Pauli channels: P-divisibility, CP-divisibility and eternal non-Markovianity

Definitions

Let σ₁, σ₂, σ₃ be the Pauli matrices and σ₀ = I. The triple (i, j, k) stands for any permutation of (1, 2, 3), and the index m runs from 0 to 3. A qubit obeys

dρ/dt = ½ Σₖ γₖ(t)(σₖρσₖ − ρ),   (1)

where the sum runs over k = 1, 2, 3 and the rates γₖ(t) are real and continuous for t ≥ 0. Write the solution as ρ(t) = Λ(t)ρ(0). The intermediate map from time s to time t is V(t, s) = Λ(t)Λ(s)⁻¹.

The evolution is P-divisible if V(t, s) is positive, that is, takes states to states, for all t ≥ s ≥ 0. It is CP-divisible if all these maps are completely positive (CP), which means that V ⊗ id is positive for an ancilla of any dimension.

The trace distance of two states is D = ½ Tr|ρ − ρ′|. The Breuer–Laine–Piilo (BLP) measure is the integral of dD/dt over the times at which dD/dt > 0, maximised over pairs of initial qubit states.

Result

1. The evolution (1) is P-divisible if and only if γᵢ + γⱼ ≥ 0 for all pairs at all times. The same condition is necessary and sufficient for the trace distance of every pair of qubit states never to grow.

2. It is CP-divisible if and only if γₖ ≥ 0 for each k at all times.

3. For a constant Γ > 0, the rates

γ₁ = γ₂ = Γ,   γ₃ = −Γ tanh Γt   (2)

multiply the components of the Bloch vector by

λ₁ = λ₂ = (1 + exp(−2Γt))/2,   λ₃ = exp(−2Γt).   (3)

The map Λ(t) is CP at all times, and the evolution is P-divisible with zero BLP measure. Yet V(t, s) fails to be CP for every t > s > 0. This property is called eternal non-Markovianity.

Problem

A transmon is modelled as a two-level system without energy relaxation, in the frame rotating at its transition frequency. A mixture of two dephasing channels is simulated on it with control pulses. At the start of each run a fair coin selects axis 1 or axis 2. During the run, instantaneous and error-free π pulses about that axis are applied at the times of a Poisson process of rate Γ = 0.5 μs⁻¹. The state is averaged over the coin and the pulse times. The observation times are t₁ = 1.0 μs and t₂ = 2.5 μs.

(a) Prove statements 1 and 2.

(b) Find the Bloch factors, the Pauli error probabilities and the rates of the simulated channel at t₁ and t₂. Find its BLP measure.

(c) Show that V(t₂, t₁) is positive but not CP, and compute the negative eigenvalue of its Choi matrix.

(d) A second transmon, modelled as an idle and noise-free three-level system, serves as an ancilla. Construct two joint states whose trace distance grows between t₁ and t₂.

(e) Give the first transmon an intrinsic Markovian pure dephasing, which by itself damps the coherences as exp(−t/Tφ), with an assumed model value Tφ = 20 μs. When does γ₃ become negative? Is V(t₂, t₁) now CP?

Answers

(b) The channel is that of Eqs. (2) and (3), with γ₃ = −0.231 μs⁻¹ at t₁ and −0.424 μs⁻¹ at t₂. Its BLP measure is zero.

(c) The negative eigenvalue is -0.0898.

(d) The joint trace distance rises from 0.5379 to 0.5862.

(e) In the model γ₃ is negative after 0.201 μs, and V(t₂, t₁) is still not CP.

Solution

(a) The two criteria

Write ρ = ½(I + r₁σ₁ + r₂σ₂ + r₃σ₃). States are the Bloch vectors with |r| ≤ 1. The product σₖσᵢσₖ equals σᵢ for k = i and −σᵢ otherwise. The term with rate γₖ in Eq. (1) therefore leaves rₖ unchanged and damps the other two components at the rate γₖ. Adding the three terms gives

drᵢ/dt = −(γⱼ + γₖ) rᵢ,

rᵢ(t) = λᵢ(t) rᵢ(0),   λᵢ(t) = exp[−∫₀ᵗ (γⱼ + γₖ) dt′].   (4)

Each λᵢ is positive, so Λ(t) is invertible. The intermediate map multiplies rᵢ by

μᵢ = λᵢ(t)/λᵢ(s) = exp[−∫ₛᵗ (γⱼ + γₖ) dt′].   (5)

Positivity. The map V takes the Bloch ball to an ellipsoid centred at the origin with semi-axes μ₁, μ₂, μ₃. It is positive if and only if no semi-axis exceeds 1. By Eq. (5) and the continuity of the rates, this holds for all t ≥ s if and only if each sum γⱼ + γₖ is non-negative at all times.

Trace distance. If two Bloch vectors differ by δ, the difference of the states is ½ δ·σ, with eigenvalues ±|δ|/2. Hence D = |δ|/2. For an initial difference with components δᵢ,

D² = ¼ Σᵢ λᵢ²δᵢ²,   d(D²)/dt = −½ Σᵢ (γⱼ + γₖ) λᵢ²δᵢ².   (6)

If all pair sums are non-negative, D cannot grow. If γⱼ + γₖ is negative at some time, the two eigenstates of σᵢ have D = λᵢ, which grows at that time. This proves statement 1.

Complete positivity. Call a map that multiplies the Bloch components by factors f₁, f₂, f₃ a Pauli map. It can be written as ρ → Σₘ cₘσₘρσₘ. The sign rule for σₖσᵢσₖ gives Σₘ cₘ = 1 and fᵢ = c₀ + cᵢ − cⱼ − cₖ. Solving for the weights,

c₀ = (1 + f₁ + f₂ + f₃)/4,   cᵢ = (1 + fᵢ − fⱼ − fₖ)/4.   (7)

Let B₀ be the projector on (|00⟩ + |11⟩)/√2 and let Bₘ = (σₘ ⊗ I)B₀(σₘ ⊗ I). These are the four mutually orthogonal Bell projectors. The Choi matrix, normalised to unit trace, is the image of B₀ when the map acts on the first qubit. It equals Σₘ cₘBₘ, so its eigenvalues are the cₘ. By Choi's theorem the map is CP if and only if all four weights are non-negative.

Denote the weights of Λ by pₘ and those of V by qₘ. For a short step τ, Eq. (5) gives μᵢ = 1 − (γⱼ + γₖ)τ + o(τ), and Eq. (7) gives

qᵢ = ½ γᵢ(s) τ + o(τ).

A negative rate thus makes a short step non-CP.

Conversely, let all rates be non-negative. By Eq. (5), V is the product of the three maps ρ → (1 − εₖ)ρ + εₖσₖρσₖ, with εₖ = ½[1 − exp(−∫ₛᵗ γₖ dt′)]. Each εₖ lies between 0 and ½, so each factor is CP, and so is the product. This proves statement 2.

(b) The simulated channel

A π pulse about axis k is the unitary −iσₖ and sends ρ to σₖρσₖ. Two such pulses restore ρ, so the parity of the pulse number decides the outcome. The Poisson probability of an odd number of pulses up to time t is

exp(−Γt) Σₙ (Γt)²ⁿ⁺¹/(2n + 1)! = exp(−Γt) sinh Γt = (1 − u)/2,

where n = 0, 1, 2, … and u = exp(−2Γt).

The runs with axis 1 have the Bloch factors (1, u, u), and those with axis 2 have (u, 1, u). By Eq. (4), each is a dephasing channel with a single constant rate 2Γ, and is CP-divisible. The average has the factors ((1 + u)/2, (1 + u)/2, u), which is Eq. (3). Its weights follow from Eq. (7):

p₀ = (1 + u)/2,   p₁ = p₂ = (1 − u)/4,   p₃ = 0.   (8)

None is negative, so Λ(t) is CP, and p₁, p₂, p₃ are the probabilities of the three Pauli errors.

To find the rates, take logarithmic derivatives in Eq. (4) and combine them:

γᵢ = ½ (d/dt) ln[λᵢ/(λⱼλₖ)].   (9)

Since λ₁ = λ₂, this gives γ₁ = γ₂ = −½ (d/dt) ln λ₃ = Γ. Since λ₁ = exp(−Γt) cosh Γt, the ratio λ₃/λ₁² equals 1/cosh² Γt, and γ₃ = −Γ tanh Γt. These are the rates (2). A mixture of two CP-divisible evolutions thus need not be CP-divisible.

At t₁ the data give Γt₁ = (0.5 μs⁻¹)(1.0 μs) = 0.500, and

λ₁ = λ₂ = 0.6839,   λ₃ = 0.3679,
p₀ = 0.6839,   p₁ = p₂ = 0.1580,
γ₃ = −0.231 μs⁻¹,   γ₁ + γ₃ = 0.269 μs⁻¹.

At t₂ they give Γt₂ = (0.5 μs⁻¹)(2.5 μs) = 1.25, and

λ₁ = λ₂ = 0.5410,   λ₃ = 0.0821,
p₀ = 0.5410,   p₁ = p₂ = 0.2295,
γ₃ = −0.424 μs⁻¹,   γ₁ + γ₃ = 0.0759 μs⁻¹.

The pair sums are γ₁ + γ₂ = 2Γ and γ₁ + γ₃ = γ₂ + γ₃ = Γ(1 − tanh Γt), all positive at every finite time. By statement 1 the evolution is P-divisible, no trace distance of qubit states grows, and the BLP measure is zero. For example, between t₁ and t₂ the distance of the two eigenstates of σ₁ falls from 0.6839 to 0.5410.

(c) The intermediate map

Put a = exp(−2Γt₁) and b = exp(−2Γt₂), so that 0 < b < a < 1. Equation (5) gives

μ₁ = μ₂ = (1 + b)/(1 + a) = 0.7911,   μ₃ = b/a = 0.2231.

All three factors are below 1, so V(t₂, t₁) is positive. From Eq. (7),

q₀ = (1 + 2μ₁ + μ₃)/4 = 0.7013,

q₁ = q₂ = (1 − μ₃)/4 = (a − b)/(4a) = 0.1942.

The last weight is q₃ = (1 − 2μ₁ + μ₃)/4. Over the common denominator 4a(1 + a), its numerator is (a + b)(1 + a) − 2a(1 + b) = −(1 − a)(a − b). Therefore

q₃ = −(1 − a)(a − b)/[4a(1 + a)] = -0.0898.   (10)

The sign follows from 0 < b < a < 1, which holds for any t₂ > t₁ > 0. No intermediate map over such an interval is CP, and statement 3 is proved.

The sign can also be read from the pulse scheme. A σ₁ error followed by a σ₂ error, or the reverse, is a σ₃ error. Composing V with Λ(t₁), for which p₃ = 0, gives

p₃(t₂) = q₃p₀(t₁) + q₁p₂(t₁) + q₂p₁(t₁).

The axis is fixed within a run, so p₃(t₂) is zero as well. The last two terms are positive, and q₃ must be negative to cancel them.

(d) Growth of the trace distance with an ancilla

Let the ancilla have the levels |0⟩, |1⟩, |2⟩, with the Bell projectors built on the first two. Define the state E = (I/2) ⊗ |2⟩⟨2|. It is orthogonal to every Bₘ, and a Pauli map on the first transmon leaves it unchanged.

We choose two initial states whose difference at t₁ is proportional to B₀ − E. The inverse map Λ(t₁)⁻¹ has the factors (2/(1 + a), 2/(1 + a), 1/a), so by Eq. (7) its weights are

w₀ = (1 + 6a + a²)/[4a(1 + a)],
w₁ = w₂ = −(1 − a)/(4a),
w₃ = (1 − a)²/[4a(1 + a)].

They satisfy w₀ + w₃ = 1 + 2|w₁| = K, where K = (1 + a)/(2a) = 1.859. Hence

ρ = (w₀B₀ + w₃B₃)/K = 0.8932 B₀ + 0.1068 B₃,

ρ′ = [|w₁|(B₁ + B₂) + E]/K = 0.2311 (B₁ + B₂) + 0.5379 E

are positive and have unit trace. They are orthogonal, so D(0) = 1. Their difference is (Σₘ wₘBₘ − E)/K. Under Λ ⊗ id it becomes (B₀ − E)/K at t₁ and (Σₘ qₘBₘ − E)/K at t₂.

The weights qₘ sum to 1 and q₃ is the single negative one, so Σₘ |qₘ| = 1 + 2|q₃|. Half the sum of the absolute eigenvalues is then

D(t₁) = 1/K = 0.5379,   D(t₂) = (1 + |q₃|)/K = 0.5862.   (11)

The joint distance grows by the fraction |q₃|, or 8.98 %, although no distance between states of the first transmon alone grows. A CP trace-preserving map applied to one part of a system cannot increase the joint trace distance, so this growth is a witness that V(t₂, t₁) is not CP.

A sharp minimum at t₁ = 1.0 μs marks the trace distance of the joint states ρ and ρ′, plotted against time for Γ = 0.5 μs⁻¹. It falls from 1 to 0.5379 and then rises, passing 0.5862 at t₂. The distances λ₁ and λ₃ between the eigenstates of σ₁ and of σ₃ of the first transmon alone fall throughout, in agreement with P-divisibility.

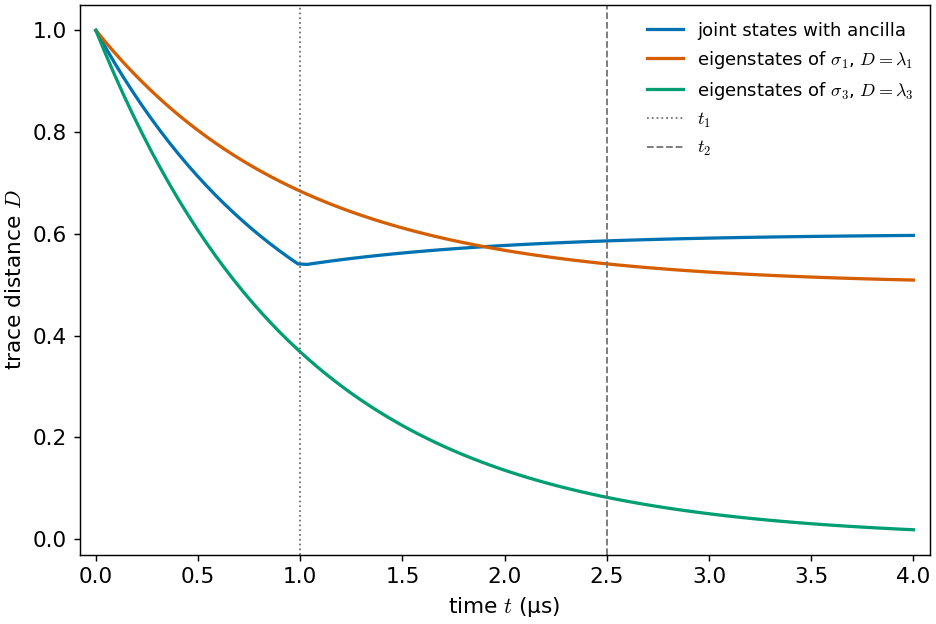

(e) Intrinsic dephasing

Between pulses the state now obeys dρ/dt = (σ₃ρσ₃ − ρ)/(2Tφ). This evolution and the π pulses are diagonal in the Bloch components and commute. In every run, and therefore in the average, λ₁ and λ₂ gain the factor exp(−t/Tφ) while λ₃ is unchanged. Equation (9) gives

γ₁ = γ₂ = Γ,   γ₃ = 1/Tφ − Γ tanh Γt.   (12)

The pair sums remain positive, so the BLP measure is still zero. If ΓTφ ≤ 1, then γ₃ stays positive and the evolution is CP-divisible. If ΓTφ > 1, the rate γ₃ changes sign at

t* = (1/Γ) artanh[1/(ΓTφ)].   (13)

In the model ΓTφ = (0.5 μs⁻¹)(20 μs) = 10, and t* = 0.201 μs. The evolution is CP-divisible up to t*, and γ₃ is negative at all later times. Since γ₃(0) = 1/Tφ, any finite Tφ replaces the eternal negativity by a negativity with a delayed onset, or removes it.

For the interval from t₁ to t₂, the weight q₀ stays positive and q₁ and q₂ are unchanged. The last weight becomes

q₃′ = {1 + μ₃ − 2μ₁ exp[−(t₂ − t₁)/Tφ]}/4 = -0.0612,

with μ₁ and μ₃ from part (c). It is negative if and only if

Tφ > (t₂ − t₁)/ln[2μ₁/(1 + μ₃)] = 5.83 μs,

where the logarithm is positive because q₃ < 0. The assumed Tφ = 20 μs exceeds this threshold, so the intermediate map of the model transmon remains positive but not completely positive.